# Plane Tonks–Langmuir edge potential: limits and scaling

## Model and dimensional analysis

Premises: steady symmetric plasma, $0\le x\le L$; ions of mass $M$ and charge $e$ born at rest at a rate $S>0$; Boltzmann electrons with $T_e$ in energy units. Conventions:

$$\eta=-\frac{e\phi}{T_e},\quad \phi(0)=0,\quad n_e=n_0e^{-\eta},\quad c=\sqrt{\frac{2T_e}{M}},\quad \lambda_D^2=\frac{\varepsilon_0T_e}{n_0e^2}.$$

The potential falls monotonically outward. For lengths, take $S=\nu n_e$. Let $\lambda$ be the ion mean free path. The dimensionless groups are

$$\eta_s=-\frac{e\phi_s}{T_e},\qquad \frac{\nu L}{c},\qquad \frac{L}{\lambda},\qquad \frac{\lambda_D}{L}.$$

Placing the edge (subscript $s$) at $L$ fixes $\nu L/c$. In the limit $L/\lambda\to0$, $\lambda_D/L\to0$, $\eta_s$ is therefore a pure number: the voltage drop scales as $T_e/e$, independent of $M$, $L$ and $n_0$.

## The base solution

An ion born at $x'$ has speed $c\sqrt{\eta-\eta'}$ at $x$. Quasineutrality reads

$$n_0e^{-\eta}=\int_0^x\frac{S(x')\,dx'}{c\sqrt{\eta-\eta'}}.$$

Replace $\eta$ by $\zeta$, multiply by $(\eta-\zeta)^{-1/2}$ and integrate over $0<\zeta<\eta$. Since $\int_{\eta'}^{\eta}d\zeta/\sqrt{(\eta-\zeta)(\zeta-\eta')}=\pi$, the ion flux $\Gamma=\int_0^xS\,dx'$ is

$$\Gamma=\frac{cn_0}{\pi}\int_0^\eta\frac{e^{-\zeta}d\zeta}{\sqrt{\eta-\zeta}}=\frac{2cn_0}{\pi}D(\sqrt\eta),\qquad D(y)=e^{-y^2}\int_0^ye^{t^2}dt.$$

$S$ has dropped out of $\Gamma(\eta)$. Now $dx/d\eta=(d\Gamma/d\eta)/S$ vanishes at the maximum of $D$, where the field diverges. From $D'=1-2yD$,

$$2\sqrt{\eta_s}\,D(\sqrt{\eta_s})=1,\qquad \Gamma_s=\frac{cn_0}{\pi\sqrt{\eta_s}}.$$

The root gives $\eta_s=$ 0.854 and $n_s/n_0=e^{-\eta_s}=$ 0.426.

For $S=\nu n_e$, integrating $\nu\,dx=d\Gamma/n_e$ gives

$$\nu x=\frac{2c}{\pi}G(\sqrt\eta),\quad G(y)=e^{y^2}\left[\left(\tfrac12-y^2\right)D+\tfrac y2\right],\quad \frac{\nu L}{c}=\frac{e^{\eta_s}}{2\pi\sqrt{\eta_s}}.$$

The last value is 0.405.

## Small and large $\eta$

The equation $D'=1-2yD$ gives

$$D\simeq y-\tfrac23y^3\ (y\to0),\qquad D\simeq\frac1{2y}\left(1+\frac1{2y^2}\right)\ (y\to\infty).$$

- **Centre.** $G\simeq y-y^3/3$. With $a=\pi\nu/(2c)$, $\eta\simeq(ax)^2+\frac23(ax)^4$.
- **Large $\eta$.** $\Gamma$ falls with $\eta$, which would require $S<0$. This branch is excluded.
- **Crossover.** The leading forms $y$ and $1/(2y)$ meet at $\eta=1/2$.
- **Edge.** Let $w=\eta_s-\eta$. Since $d^2D/d\eta^2=-1/(4\eta_s^{3/2})$ at the maximum,

$$1-\frac xL\simeq\frac{w^2}{2\eta_s},\qquad \frac{d\eta}{dx}\simeq\frac{\eta_s}{Lw}\propto(L-x)^{-1/2}.$$

The centre expansion $G\simeq y-y^3/3$ and the edge expansion are compared with the base solution for $S=\nu n_e$, drawn as position $x/L$ against $\sqrt\eta$ from the centre to the edge. The centre expansion stays close over most of the range but overshoots $L$ by 4.0% at $\eta_s$. The base solution levels off there together with the edge expansion, and this flat end, $dx/d\eta=0$, is the diverging field.

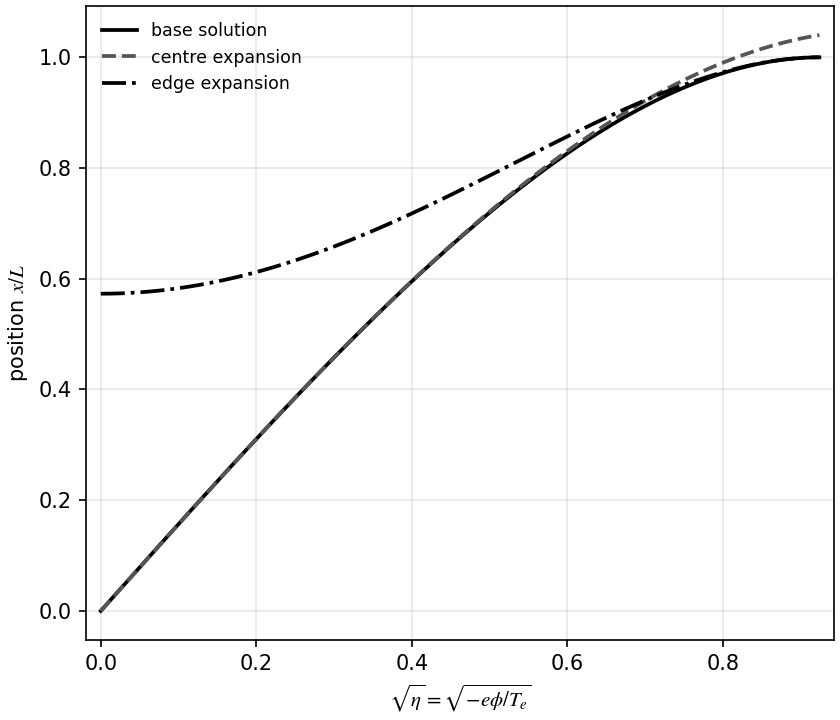

## Parameter $L/\lambda$: charge exchange

Keep $\lambda_D/L\to0$. Each collision removes a moving ion and creates one at rest, with constant $\lambda$. Births become $S+\Gamma/\lambda$, and a fraction $e^{-(x-x')/\lambda}$ survives from $x'$ to $x$. Multiplying quasineutrality by $e^{x/\lambda}$ restores the same kernel, so

$$\Gamma=\frac{cn_0}{\pi}\int_0^\eta\frac{e^{-\zeta}e^{-[x(\eta)-x(\zeta)]/\lambda}}{\sqrt{\eta-\zeta}}\,d\zeta.$$

**Small $L/\lambda$.** To first order, $\pi\Gamma/(cn_0)=2D-(L/\lambda)K$, with

$$K(\eta)=\int_0^\eta\frac{e^{-\zeta}[x(\eta)-x(\zeta)]}{L\sqrt{\eta-\zeta}}\,d\zeta$$

evaluated on the base solution. The edge still obeys $d\Gamma/d\eta=0$. Using the curvature of $D$,

$$\delta\eta_s=-2\eta_s^{3/2}K'(\eta_s)\frac L\lambda .$$

Differentiating $K$, with $dx/d\eta=0$ at the edge and $\zeta=y^2$, $y=\sqrt{\eta_s}\sin\theta$, gives

$$-K'(\eta_s)=\frac1{G(\sqrt{\eta_s})}\int_0^{\pi/2}\left[D'(y)-2ye^{-y^2}G(y)\right]d\theta .$$

Hence $\delta\eta_s=$ 0.242 $L/\lambda$: collisions raise the drop.

**Large $L/\lambda$.** Births within a few $\lambda$ dominate. Put $t=\eta-\zeta$ and expand $x(\eta)-x(\eta-t)\simeq t/\eta_x+t^2\eta_{xx}/(2\eta_x^3)$, where subscripts $x$ denote derivatives. Extending the $t$ integral to infinity,

$$\Gamma\simeq n_ec\sqrt{\frac{\lambda\eta_x}{\pi}}\left[1+\frac{\lambda\eta_x}2-\frac{3\lambda\eta_{xx}}{8\eta_x}\right].$$

At leading order, combine this with $\Gamma_x=\nu n_e$ and $n_e\eta_x=-dn_e/dx$:

$$\Gamma^3=\frac{c^2\lambda\nu}{\pi}(n_0^3-n_e^3).$$

Set $\Gamma=An_0g$, $A^3=c^2\lambda\nu/\pi$. As $\lambda/L\to0$ the bulk profile ends at $n_e/n_0\to0$, so

$$\nu L=A\int_0^1\frac{dg}{(1-g^3)^{1/3}}=\frac{2\pi A}{3\sqrt3},\qquad \Gamma_s\simeq n_0c\sqrt{\frac{2\lambda}{3\sqrt3\,L}}.$$

In the final layer, of thickness of order $\lambda$, the flux is constant at leading order and speeds scale with $c$. Thus $n_s/n_0\propto(\lambda/L)^{1/2}$ and $\eta_s=\frac12\ln(L/\lambda)+\text{const}$.

**Crossover.** Equating the two limiting edge fluxes gives

$$\left(\frac L\lambda\right)_c=\frac{2\pi^2\eta_s}{3\sqrt3},$$

which is 3.24.

## Parameter $\lambda_D/L$: space charge

Now let $L/\lambda\to0$ and restore Poisson's equation, $n_i/n_0=e^{-\eta}+\lambda_D^2\eta_{xx}$.

**Centre.** Insert $\eta=k^2x^2$. The ion density at $x\to0$ is $n_0a/k$, hence

$$2\lambda_D^2k^3+k=a.$$

At fixed $\nu$:

- small $\lambda_Da$: $k\simeq a(1-2\lambda_D^2a^2)$;
- large $\lambda_Da$: $k\simeq k_\infty[1-k_\infty/(3a)]$, $k_\infty=(a/2\lambda_D^2)^{1/3}$;
- crossover, $k_\infty=a$: $\lambda_Da=1/\sqrt2$.

**Edge, small $\lambda_D/L$.** The base solution has $\lambda_D^2\eta_{xx}\simeq(\lambda_D/L)^2\eta_s^2/w^3$. Adding this to the density in the flux integral gives, near the edge,

$$\frac{\pi\Gamma}{cn_0}\simeq\frac1{\sqrt{\eta_s}}-\frac{w^2}{4\eta_s^{3/2}}+\frac{3\pi}8\left(\frac{\lambda_D}L\right)^2\frac{\eta_s^2}{w^{5/2}}.$$

Define the crossover by equal sizes of the last two terms:

$$w_c=\left[\frac{3\pi}2\eta_s^{7/2}\left(\frac{\lambda_D}L\right)^2\right]^{2/9},\qquad \frac{L-x_c}L=\frac{w_c^2}{2\eta_s}\propto\left(\frac{\lambda_D}L\right)^{8/9}.$$

The singularity is thus confined to a layer whose fraction of $L$ vanishes as $\lambda_D/L\to0$.

## Numbers for the nitrogen model

Conditions: 0.5 mTorr, $T_e=$ 6 eV, ions taken as N$_2^+$ with $M=$ 28 amu. Assumed parameters: $L=$ 3 cm, $n_0=$ 10¹⁶ m$^{-3}$, gas temperature 300 K, and charge-exchange cross section $\sigma=$ 5 × 10⁻¹⁹ m$^2$. The gas density is $n_g=p/(k_BT_g)$, and $\lambda=1/(n_g\sigma)$.

| Quantity | Value |
|---|---|
| Base centre-to-edge drop | 5.12 V |
| Base edge density $n_s$ | 4.26 × 10¹⁵ m$^{-3}$ |
| Base edge flux $\Gamma_s$ | 2.21 × 10¹⁹ m$^{-2}$ s$^{-1}$ |
| Ionisation frequency $\nu$ | 8.67 × 10⁴ s$^{-1}$ |
| Mean free path $\lambda$ | 12.4 cm |
| $L/\lambda$ | 0.241 |
| First-order collisional increase of drop | 0.351 V |
| Pressure at collisional crossover | 6.72 mTorr |
| Debye length $\lambda_D$ | 0.182 mm |
| $\lambda_Da$ | 0.00386 |
| Edge layer $L-x_c$ | 0.293 mm |

Both $L/\lambda$ and $\lambda_Da$ lie below their crossovers, so this model belongs to the small-parameter side of each. At fixed $L$, $\sigma$ and $T_g$, $L/\lambda\propto p$; at fixed $L$, the edge-layer thickness scales as $(T_e/n_0)^{4/9}$.